Dear Marta,

The cutoff frequencies of your elliptical copper feed, the one that carries microwaves to the plasma etcher, come from the Helmholtz equation in a plane:

(1) ψ_xx + ψ_yy + k²ψ = 0.

Subscripts denote partial derivatives, and k² is a nonzero real constant. An ellipse suits this equation because elliptic coordinates turn it into two ordinary equations. Below I derive which conformal coordinate nets do this. There are four, up to similarity of the plane and relabelling of the coordinates. Your waveguide then serves as the numerical case.

1. PREMISES

Write z = x + iy and w = u + iv. A prime on F, G, U or V means the derivative with respect to its own argument, and a star means the complex conjugate.

(a) The coordinates u, v are defined by z = F(w), where F is analytic and one-to-one on a connected open region D, with F′ ≠ 0 there. Such a net is conformal, so its two families of curves cross at right angles.

(b) "Separable" means that equation (1) has at least one solution of the form ψ = U(u)V(v), twice differentiable and not identically zero.

(c) Two nets count as the same system if they differ by a shift, rotation or change of scale of the xy plane, by a shift or common real scale of u and v, by a reversal of sign, or by an exchange of u and v. None of these operations changes the kind of curve that forms the net.

2. THE EQUATION IN THE NEW COORDINATES

The chain rule gives

ψ_uu + ψ_vv = ψ_xx(x_u² + x_v²) + 2ψ_xy(x_u y_u + x_v y_v) + ψ_yy(y_u² + y_v²) + ψ_x(x_uu + x_vv) + ψ_y(y_uu + y_vv).

The Cauchy–Riemann equations are x_u = y_v and x_v = −y_u. They make the mixed term vanish, since x_u y_u + x_v y_v = −x_u x_v + x_v x_u = 0. They also make x and y harmonic in u and v, which removes the last two terms. Both remaining brackets equal x_u² + y_u² = |F′|². Equation (1) therefore becomes

(2) ψ_uu + ψ_vv + k²|F′(w)|²ψ = 0.

The geometry enters through the single function |F′|².

3. WHAT SEPARATION DEMANDS

Insert ψ = UV. Since ψ is continuous and not identically zero, there is a small rectangle in D on which it has no zero. Dividing by UV there gives

U″/U + V″/V = −k²|F′|².

The first term depends on u alone and the second on v alone. Hence, on that rectangle,

(3) |F′|² = f(u) + g(v).

Both f and g can be taken real, because the left side is real. Both are smooth: at fixed v = v₀, for instance, f(u) differs from the smooth function |F′(u + iv₀)|² by a constant.

Conversely, suppose (3) holds. For any constant μ, solutions of the two equations

(4) U″ + (k²f − μ)U = 0,  V″ + (k²g + μ)V = 0

give a product that satisfies (2), as you see by multiplying the first by V, the second by U, and adding. So condition (3) is both necessary and sufficient on the rectangle.

4. FROM THE SUM TO A DIFFERENTIAL EQUATION

A sum f(u) + g(v) has zero mixed derivative. To use this, put G = F′, so that |F′|² = GG*. Because G is analytic,

∂G/∂u = G′, ∂G/∂v = iG′, ∂G*/∂u = G′*, ∂G*/∂v = −iG′*.

The first differentiation gives

∂(GG*)/∂u = G′G* + GG′*.

The second gives

∂²(GG*)/∂v∂u = iG″G* − iG′G′* + iG′G′* − iGG″* = i(G″G* − GG″*).

Setting this to zero and dividing by GG*, which is nonzero, leaves

G″/G = (G″/G)*.

So the ratio G″/G = F‴/F′ is real on the rectangle. It is also analytic there. An analytic function with zero imaginary part has, by the Cauchy–Riemann equations, a real part whose two derivatives vanish. It is therefore constant, and the identity theorem extends the constant value to all of D:

(5) F‴ = λF′, with λ a real constant.

The steps also run backwards. If λ is real, the mixed derivative of |F′|² vanishes, and on any rectangle in D integration returns the form (3).

The map z = w³/3 shows the condition at work. Here F′ = w² and F‴ = 2, so the ratio is 2/w², which is not constant. Correspondingly |F′|² = (u² + v²)² has mixed derivative 8uv, and this net does not separate equation (1).

5. SOLVING FOR THE MAPS

Equation (5) is linear with constant coefficients, so every case can be listed.

Case λ = 0. Then F′ = P + Qw with complex constants P and Q, not both zero.

If Q = 0, then F = Pw + constant. After a shift, rotation and change of scale of the plane this is z = w.

If Q ≠ 0, then F = (Q/2)(w + P/Q)² + constant. The complex number P/Q merely shifts u and v by real amounts, and Q/2 rotates and scales the plane. This is z = w².

Case λ = κ² with κ > 0. Then F′ = P exp(κw) + Q exp(−κw).

If Q = 0, then F = (P/κ)exp(κw) + constant. Rescaling w gives z = exp(w). If P = 0 instead, reversing the sign of w leads to the same map.

If P and Q are both nonzero, choose a complex number w₀ with exp(2κw₀) = −Q/P, which is possible because the right side is nonzero. Put C = (2P/κ)exp(κw₀). Then

d/dw [C cosh(κ(w − w₀))] = P exp(κw₀)[exp(κ(w − w₀)) − exp(−κ(w − w₀))] = P exp(κw) + Q exp(−κw).

So F = C cosh(κ(w − w₀)) + constant. Shifting and rescaling u and v, and rotating and rescaling the plane, gives z = cosh(w).

Case λ < 0. Introduce W = iw = −v + iu. Since d/dw = i d/dW, equation (5) becomes d³F/dW³ = −λ dF/dW, whose constant is positive. This is the previous case with u and v exchanged and one sign reversed, so no new net appears.

6. THE FOUR SYSTEMS

Each map is now written out with its scale function, so that (3) can be read off.

Cartesian, z = w: x = u, y = v. The curves are two families of straight lines, and |F′|² = 1.

Polar, z = exp(w): x = eᵘ cos v, y = eᵘ sin v. The curves are circles and rays, and |F′|² = exp(2u). With radius ρ = eᵘ, the first equation in (4) becomes Bessel's equation, ρ²U_ρρ + ρU_ρ + (k²ρ² − μ)U = 0.

Parabolic, z = w²: x = u² − v², y = 2uv. Eliminating v gives y² = 4u²(u² − x), and eliminating u gives y² = 4v²(x + v²). For nonzero constants these are parabolas opening in opposite directions, and |F′|² = 4u² + 4v².

Elliptic, z = d cosh(w) with a length d > 0: x = d cosh u cos v, y = d sinh u sin v. Constant u > 0 gives the ellipse x²/(d cosh u)² + y²/(d sinh u)² = 1. Constant v gives a branch of the hyperbola x²/(d cos v)² − y²/(d sin v)² = 1, provided that sin v and cos v are nonzero. The scale function is

|F′|² = d²(sinh²u + sin²v) = (d²/2)(cosh 2u − cos 2v).

The operations allowed in premise (c) turn lines into lines, circles into circles, parabolas into parabolas, and ellipses into ellipses of the same axis ratio. The four nets are therefore distinct. This completes the proof: under premises (a) to (c), the planar Helmholtz equation separates in these four systems and in no others.

7. THE ELLIPTICAL WAVEGUIDE

Let the tube run along an axis ζ, with vacuum inside. I assume a perfectly conducting wall; that is the electrical model of your copper. Consider a field proportional to exp(iβζ − iωt) without an axial electric component. Maxwell's equations then give (1) for the axial magnetic field ψ, with k² = ω²/c² − β² and zero normal derivative of ψ at the wall. At cutoff β = 0, so the cutoff frequency is f_c = ck/(2π).

Take semi-axes a along x and b along y, with a > b. The wall is the curve u = u₀ when d cosh u₀ = a and d sinh u₀ = b, which means

d = √(a² − b²), tanh u₀ = b/a.

With q = k²d²/4 and μ = A, equations (4) are the two Mathieu equations

(6) V″ + (A − 2q cos 2v)V = 0,  U″ − (A − 2q cosh 2u)U = 0.

I look for a mode that is odd in x and even in y. Reflection of x is v → π − v and reflection of y is v → −v, so V has the series

V = Σ t_r cos((2r+1)v), r = 0, 1, 2, …, with t₀ = 1.

Replacing v by iu turns the first equation of (6) into the second, so U = Σ t_r cosh((2r+1)u) belongs to the same A and q.

This U is even in u. The pairs (u, v) and (−u, −v) label the same point, and UV has the same value for both, so the field continues smoothly across the segment between the foci. At the two foci themselves ψ is bounded, and a bounded solution of (1) has no singularity at an isolated point.

Now insert the series for V. Since 2 cos 2v cos((2r+1)v) = cos((2r+3)v) + cos((2r−1)v), comparing coefficients gives

(A − 1 − q)t₀ = q t₁,
(A − (2r+1)²)t_r = q(t_{r−1} + t_{r+1}) for r ≥ 1.

The extra q in the first line arises because cos(−v) = cos v. For the ratios s_r = t_r/t_{r−1} this means

(7) A = 1 + q + q s₁,  s_r = q/(A − (2r+1)² − q s_{r+1}).

The wall condition is U′(u₀) = 0, or

(8) Σ (2r+1) t_r sinh((2r+1)u₀) = 0.

To solve (7) and (8), I first set s₃ = 0 in the formula for A, which gives

A = 1 + q + q²/(A − 3² − q²/(A − 5²)).

I start with A = 1 + q on the right and insert the result three times in succession. This makes A an explicit function of q. The ratios then follow downwards from s₇ = 0, and (8) with terms up to r = 6 is one equation for q.

8. NUMBERS FOR YOUR TUBE

The semi-axes are a = 50 mm and b = 30 mm at 293 K. They give d = 40.0 mm and u₀ = 0.6931. Equation (8) has the root q = 0.55845, with A = 1.5167. Hence k = 2√q/d = 37.36 m⁻¹, and

f_c = 1.7828 GHz.

To identify the mode, compare the higher terms of each series with its first term. For 0 ≤ u ≤ u₀ the ratio cosh((2r+1)u)/cosh u is largest at u₀, and |cos((2r+1)v)/cos v| is at most 2r+1. The corresponding bounds on the sums of all higher kept terms, relative to the first, are 0.267 for U and 0.233 for V. Both are below 1, so the computed U and V are positive in the half of the ellipse with x > 0.

There, modes odd in x vanish on the line x = 0. The lowest of them has one sign in that half, and modes with different k² are orthogonal. Two functions of one sign cannot be orthogonal, so the computed mode is the lowest one of this field type that is odd in x.

A second calculation bypasses separation. Minimise ∫|∇ψ|² / ∫ψ² over the ellipse, with ψ a combination of the nine polynomials x^(2p+1) y^(2r), where p and r run from 0 to 2. The zero normal derivative is the natural boundary condition of this problem. The minimum estimates k² and gives f_c = 1.7828 GHz, which agrees with the separated result to within one part in 10⁵.

At your operating frequency of 2.45 GHz the mode propagates, because this frequency lies above f_c. Its axial wavelength is 2π/β = 178 mm, with β = √(ω²/c² − k²).

The frequency ω/(2π) is plotted against β for the computed mode, with the semi-axes fixed at 50 mm and 30 mm, together with the line ω = cβ. The mode's curve starts at f_c for β = 0 and approaches the line as β grows. It reaches your operating frequency at β = 35.2 m⁻¹.

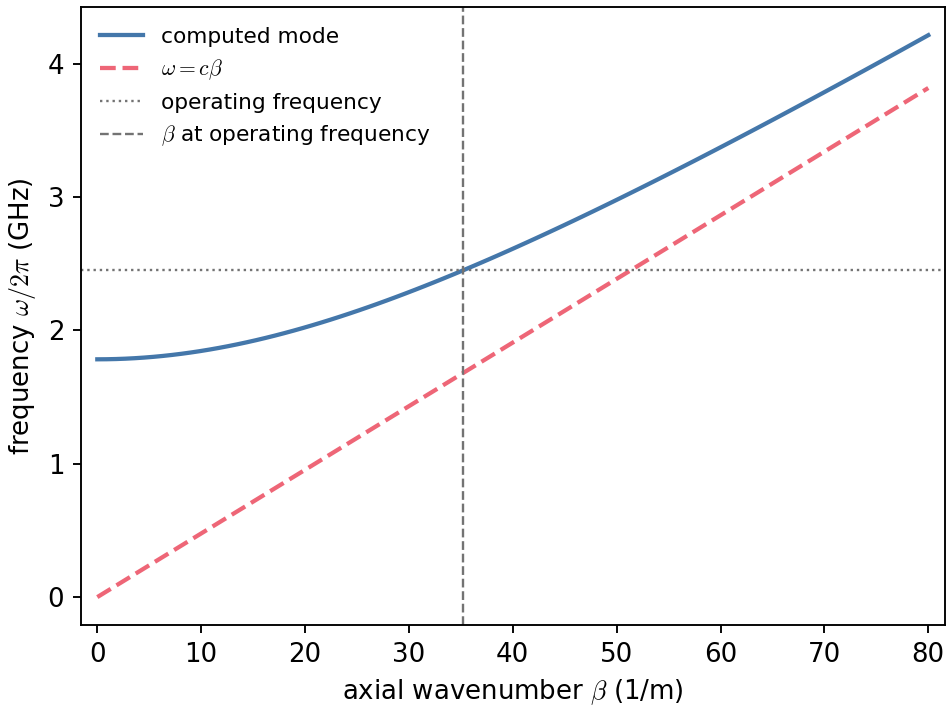

The copper itself enters through its thermal expansion. Its compiled linear coefficient at 293 K is 16.5 ppm/K (Kaye and Laby Online, NPL). If the tube expands freely and equally in all directions, its shape and therefore q stay fixed, while d grows in proportion to every other length. Since f_c is proportional to 1/d, its temperature derivative is −f_c times the expansion coefficient. At 293 K the cutoff therefore falls by 29.4 kHz for each kelvin of warming, to first order in the temperature change.

Yours,
Henrik